# The brightest hot pixel of an irradiated four-megapixel sensor

## Problem

A model image sensor in orbit has $N$ = 4.0 × 10⁶ pixels and is held at a fixed temperature. The dark current of a pixel is counted as the mean number of electrons that it collects per second without light (unit e⁻/s). Multiplied by the elementary charge $q$, it becomes a current in amperes.

Every pixel carries the same baseline, assumed to be $I_b$ = 10 e⁻/s. Irradiation damages each pixel with probability $p$ = 0.2. A damaged pixel, called hot, carries an excess dark current that is exponentially distributed with an assumed mean $a$ = 100 e⁻/s. An undamaged pixel carries no excess. The excess $I$ of a pixel picked at random therefore has the upper tail

$$P(I>x)=p\,e^{-x/a},\qquad x\ge 0. \tag{1}$$

The excesses of different pixels are independent, and $M$ denotes the largest of them. The full-well charge is assumed to be $Q$ = 20000 electrons. All numerical results belong to this model.

**(a)** Derive the mean and standard deviation of $M$ for large $Np$, and evaluate them.

**(b)** Bound the errors that the finite size of the array leaves in these results.

**(c)** Find the longest exposure for which, with probability $c$ = 0.99, no pixel has a mean dark charge above $Q$.

**(d)** The $m$ = 100 brightest pixels are masked. Find the mean and standard deviation of the largest remaining excess.

**(e)** Find what can be said about the mean of $M$ after each of three separate changes: the tail (1) is known to hold above $x_1$ = 1000 e⁻/s but is unknown below; a second kind of hot pixel occurs, with assumed probability $p'$ = 1 × 10⁻⁵ and assumed mean excess $a'$ = 500 e⁻/s; the pixels are no longer independent.

## Solution

### (a) Mean and standard deviation

**1. At “mean”: what is averaged.** In one irradiated sensor the excesses $I_1,\dots,I_N$ are fixed rates, and $M=\max_i I_i$ is a single number. Angle brackets, variances and probabilities refer to an ensemble of sensors, each drawn independently from (1). The standard deviation of $M$ thus measures the scatter from sensor to sensor. The shot noise of an exposure does not enter it, because $I$ is defined as a mean rate.

For one pixel, (1) gives $\langle I\rangle=pa$ and $\langle I^2\rangle=2pa^2$. The mean excess is 20 e⁻/s, and its standard deviation is $a\sqrt{p(2-p)}$ = 60 e⁻/s.

**2. At “independent”: the maximum becomes a product.** The event $M\le x$ means that all $N$ pixels lie at or below $x$. By independence its probability is the product of $N$ equal factors:

$$F(x)=P(M\le x)=\left[1-\frac{n(x)}{N}\right]^N,\qquad n(x)=Np\,e^{-x/a},\qquad x\ge0. \tag{2}$$

Here $n(x)$ is the expected number of pixels above $x$. It starts from $Np$, the expected number of hot pixels, and falls to one at

$$x_*=a\ln(Np).$$

Below $x_*$ the expected count grows by a factor $e$ for each step $a$, and above $x_*$ it shrinks at the same rate. We therefore measure the maximum from $x_*$ in units of $a$.

**3. At “large $Np$”: one condition does two jobs.** Put $z=(x-x_*)/a$, so that $n=e^{-z}$. Equation (2) becomes

$$F=\left(1-\frac{e^{-z}}{N}\right)^N,\qquad z\ge-\ln(Np).$$

Large $N$ turns the power into an exponential. Large $Np$ moves the lower end of the range towards $-\infty$. Since $p\le1$, the second condition includes the first. The scaled maximum $Z=(M-x_*)/a$ then has the limiting distribution function and density

$$G(z)=\exp\left(-e^{-z}\right),\qquad g(z)=G'(z)=e^{-z}\exp\left(-e^{-z}\right). \tag{3}$$

This is the Gumbel law. It contains none of $N$, $p$ and $a$: the product $Np$ has gone into the origin of $z$, and $a$ into its origin and its unit.

**4. At $\gamma$ and $\pi$: both come from one integral.** The substitution $u=e^{-z}$ turns $g(z)\,dz$ into $e^{-u}\,du$ on $0<u<\infty$. The moment-generating function of (3) is therefore

$$\langle e^{sZ}\rangle=\int_0^\infty u^{-s}e^{-u}\,du=\Gamma(1-s),\qquad s<1.$$

The coefficient of $s$ in its logarithm is the mean, and the coefficient of $s^2/2$ is the variance. The Weierstrass product for the gamma function gives

$$\ln\Gamma(1-s)=\gamma s-\sum_{j=1}^\infty\left[\ln\left(1-\frac sj\right)+\frac sj\right]=\gamma s+\frac{s^2}{2}\sum_{j=1}^\infty\frac1{j^2}+O(s^3).$$

Euler's constant $\gamma$ = 0.5772 is the limit of $H_N-\ln N$, where $H_N=\sum_{j=1}^N 1/j$. With Euler's sum $\sum_{j\ge1} 1/j^2=\pi^2/6$, the limiting law has mean $\gamma$ and variance $\pi^2/6$. Returning to $M=x_*+aZ$, we obtain the mean $\mu$ and standard deviation $\sigma$ of the largest excess:

$$\boxed{\mu=a\,[\ln(Np)+\gamma],\qquad \sigma=\frac{\pi a}{\sqrt6}.} \tag{4}$$

The premises are independent pixels, a common tail (1), and $Np\gg1$. The argument of the logarithm is a pure number, and both results carry the unit of $a$.

**5. At the numbers.** The sensor has on average $Np$ = 8.0 × 10⁵ hot pixels, so $\ln(Np)$ = 13.592. Equation (4) gives

$\mu$ = 100 e⁻/s × (13.592 + 0.577) = **1417 e⁻/s**,

$\sigma$ = 100 e⁻/s × 1.283 = **128 e⁻/s**.

The common baseline adds to the mean and leaves the standard deviation unchanged. The brightest pixel has an expected total dark current of $I_b+\mu$ = 1427 e⁻/s, or $q(I_b+\mu)$ = 2.29 × 10⁻¹⁶ A. Its expected excess lies 23.3 single-pixel standard deviations above the mean excess of note 1, and its relative scatter between sensors is $\sigma/\mu$ = 9.05 %.

Doubling either $N$ or $p$ adds $a\ln2$ = 69.3 e⁻/s to $\mu$ and leaves $\sigma$ as it is. Doubling $a$ doubles both.

### (b) The finite array

**6. At $p$: the damage probability acts as a shift.** Note 4 took the moments of the limiting law. To show that the moments of $M$ approach them, we calculate at finite $N$. Take independent exponential variables $Y_1,\dots,Y_N$ of mean $a$, and set

$$I_i=\max(0,\;Y_i+a\ln p).$$

For $x\ge0$, the probability that $I_i>x$ is the probability that $Y_i>x-a\ln p$, which is $p\,e^{-x/a}$. The construction thus reproduces (1). An array with a hot fraction $p$ is statistically the same as a fully damaged array whose currents are lowered by $a\ln(1/p)$ and then clipped at zero. If $Y_{(k)}$ denotes the $k$-th largest of the $Y_i$, then

$$M=\max(0,W),\qquad W=Y_{(1)}+a\ln p.$$

**7. At $\sigma$: why more pixels do not narrow it.** All $N$ of the $Y_i$ exceed $y$ with probability $e^{-Ny/a}$, so the smallest is exponential with mean $a/N$. The exponential law has no memory: $P(Y>y+v\mid Y>y)=e^{-v/a}$. The other $N-1$ variables therefore exceed the smallest by independent exponential amounts of mean $a$, and the next gap has mean $a/(N-1)$. Repeating the argument up the list gives

$$Y_{(k)}=a\sum_{j=k}^N\frac{E_j}{j}, \tag{5}$$

where the $E_j$ are independent exponential variables with mean and variance equal to one. Means and variances of independent terms add, so

$$\langle W\rangle=a\,(H_N+\ln p),\qquad \operatorname{Var}W=a^2\sum_{j=1}^N\frac1{j^2}. \tag{6}$$

Enlarging the array appends terms of large $j$. Their means $a/j$ form a divergent series, which produces the logarithm in $\mu$. Their variances $a^2/j^2$ form a convergent one, so the width saturates. The term $j=1$, the gap between the two brightest pixels, supplies a share $6/\pi^2$ = 60.8 % of $\sigma^2$.

**8. At the sums: their distance from the limits.** Let $\delta_N=H_N-\ln N-\gamma$, which tends to zero. Successive values differ by

$$\delta_j-\delta_{j+1}=\int_j^{j+1}\frac{dy}{y}-\frac1{j+1}.$$

The integrand is decreasing and convex, so the integral lies between $1/(j+1)$ and the trapezoid value $\tfrac12[1/j+1/(j+1)]$. The difference is thus positive and smaller than $\tfrac12[1/j-1/(j+1)]$. Summing from $j=N$ to infinity gives the first inequality below, and comparison with $\int_N^\infty dy/y^2$ gives the second:

$$0<\delta_N<\frac1{2N},\qquad 0<\frac{\pi^2}{6}-\sum_{j=1}^N\frac1{j^2}<\frac1N. \tag{7}$$

**9. At the clipping: the sensor with no hot pixel.** The variables $M$ and $W$ differ when $W<0$, that is, when the whole array is undamaged. Write $M=W+D$ with $D=\max(0,-W)$. For $v\ge0$, the probability $P(D>v)$ equals $(1-pe^{v/a})^N$ as long as the bracket is positive, and is zero beyond. The inequalities $1-y\le e^{-y}$ and $e^{y}\ge1+y$ give

$$P(D>v)\le\exp\left(-Np\,e^{v/a}\right)\le e^{-Np}\,e^{-Npv/a}.$$

Integrating over $v$ with the weights $1$ and $2v$ yields

$$\langle D\rangle\le a\varepsilon,\qquad \langle D^2\rangle\le\frac{2a^2\varepsilon}{Np},\qquad \varepsilon=\frac{e^{-Np}}{Np}.$$

At least one of $M$ and $D$ is zero in every sensor, so their covariance is $-\langle M\rangle\langle D\rangle$. From $W=M-D$ it follows that $\operatorname{Var}W=\operatorname{Var}M+\operatorname{Var}D+2\langle M\rangle\langle D\rangle$. Combining this with (6) and (7), we find

$$0<\langle M\rangle-\mu<\frac{a}{2N}+a\varepsilon, \tag{8}$$

$$0<\sigma^2-\operatorname{Var}M<\frac{a^2}{N}+\frac{2a^2\varepsilon}{Np}+2a\langle M\rangle\varepsilon. \tag{9}$$

Both right-hand sides vanish as $Np\to\infty$, because $N\ge Np$ and $\langle M\rangle$ grows logarithmically. This proves (4) for the moments of $M$ itself.

For the given sensor, $a/(2N)$ = 1.25 × 10⁻⁵ e⁻/s and $a^2/N$ = 0.00250 (e⁻/s)², while the decimal logarithm of $\varepsilon$ is −3.47 × 10⁵. The mean and the variance from (4) are each correct to **better than one part in a million** within the model.

### (c) The longest exposure

**10. At “expected”: mode, median and mean differ.** The derivative $g'(z)=(e^{-z}-1)\,g(z)$ vanishes at $z=0$, so $x_*$ is the most probable value of $M$. One pixel is expected above $x_*$, yet the probability of finding at least one there is $1-G(0)=1-1/e$, since some sensors have none and others have several.

The level $x_c$ below which $M$ stays with probability $c$ follows from $G(z)=c$:

$$x_c=a\,[\ln(Np)-\ln(-\ln c)]. \tag{10}$$

The median is the case $c=1/2$. Equations (3), (4) and (10) give these levels:

| Level | $z$ | Excess (e⁻/s) | Probability that $M$ exceeds it |
|---|---|---|---|
| Mode $x_*$ | 0 | 1359 | 0.632 |
| Median | 0.367 | 1396 | 1/2 |
| Mean $\mu$ | 0.577 | 1417 | 0.430 |
| $x_c$ for $c$ = 0.99 | 4.60 | 1819 | 0.01 |

The mean lies above the median, and the median above the mode.

**11. At the full well: the quantile sets the exposure.** During an exposure $t$ without light, the brightest pixel collects a mean charge of $(I_b+M)t$ electrons. All pixels stay within the full well when $M\le Q/t-I_b$. This has probability at least $c$ when $Q/t-I_b\ge x_c$, so

$t_{\max}=Q/(I_b+x_c)$ = 20000 e⁻ / (1829 e⁻/s) = **10.9 s**.

Using $\mu$ in place of $x_c$ would give 14.0 s. By the third row of the table, a fraction 0.430 of the sensors would then contain a pixel whose mean dark charge exceeds $Q$.

**12. At “standard deviation”: the margin is not Gaussian.** For large $z$, (3) gives $1-G(z)\simeq e^{-z}$, so the maximum inherits the exponential tail of a single pixel. A Gaussian variable stays below its mean plus 2.33 standard deviations with probability 0.99. Applied to $\mu$ and $\sigma$, that margin would put the limit at 1715 e⁻/s. According to (3), $M$ exceeds this level with probability 0.0280, more than twice the permitted 0.01.

The probability that $M$ exceeds $x$ falls along a nearly straight line at large $x$ on the logarithmic scale of the plot, while a Gaussian with the same $\mu$ and $\sigma$ bends away below it. Both curves are drawn for $Np$ = 8.0 × 10⁵ and $a$ = 100 e⁻/s. They lie close together near the mean, but the Gaussian reaches the permitted $1-c$ already at 1715 e⁻/s, and the Gumbel law (3) only at $x_c$ = 1819 e⁻/s.

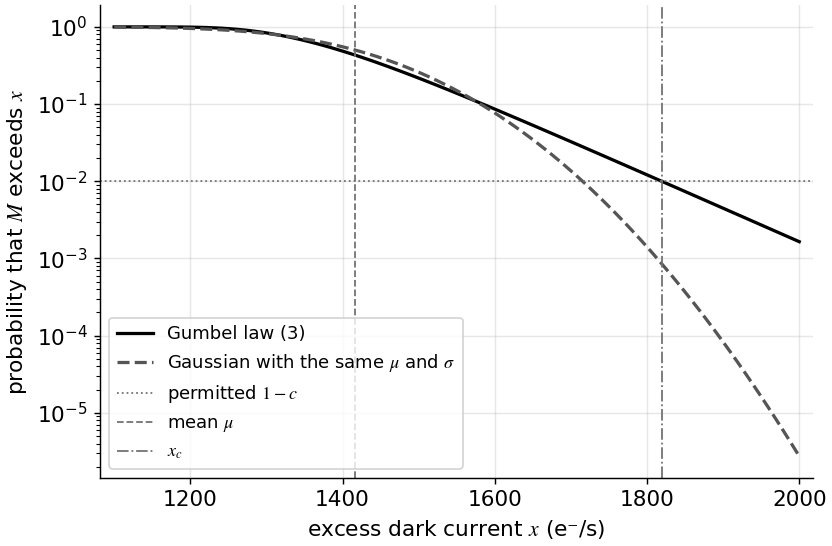

### (d) Masking

**13. At “brightest”: the next pixels in rank.** After the $m$ brightest pixels are masked, the largest remaining excess is $\max(0,\,Y_{(m+1)}+a\ln p)$. By (5), masking removes the first $m$ terms from the sum of gaps. Without the clipping, and with the sums to $N$ replaced by their limits within the errors (7), the mean and variance are

$$\mu_m=a\,[\ln(Np)+\gamma-H_m],\qquad \sigma_m^2=a^2\left[\frac{\pi^2}{6}-\sum_{j=1}^m\frac1{j^2}\right]. \tag{11}$$

The clipping acts when the number $K$ of hot pixels is at most $m$, and it then shifts the value by at most $a\ln(1/p)$. Since $K$ is binomial, Markov's inequality applied to $2^{-K}$ gives

$$P(K\le m)\le2^m\langle2^{-K}\rangle=2^m\left(1-\frac p2\right)^N\le2^m e^{-Np/2}.$$

The decimal logarithm of this bound is −1.74 × 10⁵ for the given sensor, so we use (11). With $H_m$ = 5.187,

$\mu_m$ = 1417 e⁻/s − 519 e⁻/s = **898 e⁻/s**, and $\sigma_m$ = **9.98 e⁻/s**.

The first masked pixel lowers the expected maximum by $a$, the second by $a/2$, and the $j$-th by $a/j$. Masking a fraction 2.5 × 10⁻⁵ of the array divides the mean by 1.58 and the standard deviation by 12.9. The scatter falls by the larger factor because the variance weights the gaps with $1/j^2$ and the mean weights them with $1/j$.

### (e) Changing the premises

**14. At “upper tail”: how far down it has to hold.** For a non-negative variable with distribution function $F$,

$$\langle M\rangle=\int_0^\infty[1-F(x)]\,dx. \tag{12}$$

Let the excesses be independent and non-negative, with a common distribution that obeys (1) for $x\ge x_1$ and is arbitrary below. The new $F$ agrees with (2) above $x_1$. Below $x_1$ both functions lie between zero and $F(x_1)\le e^{-n(x_1)}$, since a distribution function cannot decrease. By (12), the mean changes by at most $x_1e^{-n(x_1)}$.

Here $n(x_1)$ = 36.3, and the change is **at most 1.7 × 10⁻¹³ e⁻/s**. The condition $Np\gg1$ is thus replaced by $n(x_1)\gg1$: many pixels must be expected within the range where the exponential form holds. In this reading $p$ is the amplitude of the tail extrapolated to $x=0$, and it need not equal the fraction of damaged pixels.

**15. At “upper tail”: how far up it has to hold.** Let each pixel be undamaged, hot of the first kind or hot of the second kind. The tail becomes $p\,e^{-x/a}+p'e^{-x/a'}$, which exceeds $p'e^{-x/a'}$ at every $x$. By (2) and (12), the expected maximum exceeds that of the second kind taken alone. The left inequality of (8), applied to that kind, gives

$\langle M\rangle>a'[\ln(Np')+\gamma]$ = **2133 e⁻/s**.

On average $Np'$ = 40 pixels belong to the second kind, and they raise the mean excess per pixel by $p'a'$ = 0.005 e⁻/s. They nevertheless lift the expected maximum above the value of part (a) by more than 5.6 times the $\sigma$ found there. The scale of a population multiplies its expected maximum, whereas its abundance enters through a logarithm. The use of (4) therefore rests on (1) describing the whole tail around and above $x_*$.

**16. At “independent” again: what survives without it.** The probability of a union of events is at most the sum of their probabilities, whatever their correlations. If each pixel obeys (1), then $P(M>x)\le\min[1,n(x)]$. For $Np\ge1$, inserting this in (12) gives

$$\langle M\rangle\le x_*+\int_{x_*}^\infty Np\,e^{-x/a}\,dx=a\,[\ln(Np)+1].$$

For the given sensor this bound is **1459 e⁻/s**. No correlation between pixels can raise the expected maximum above $\mu$ by more than $a(1-\gamma)$ = 42.3 e⁻/s.

Correlation can lower it by more than that. Suppose that the pixels form $2\times2$ blocks, with one common excess drawn from (1) in each block and with different blocks independent. The array then holds $N/4$ independent values, and (4) applies with $N/4$ in place of $N$. The expected maximum falls by $a\ln4$ = 139 e⁻/s to 1278 e⁻/s, and the standard deviation remains 128 e⁻/s.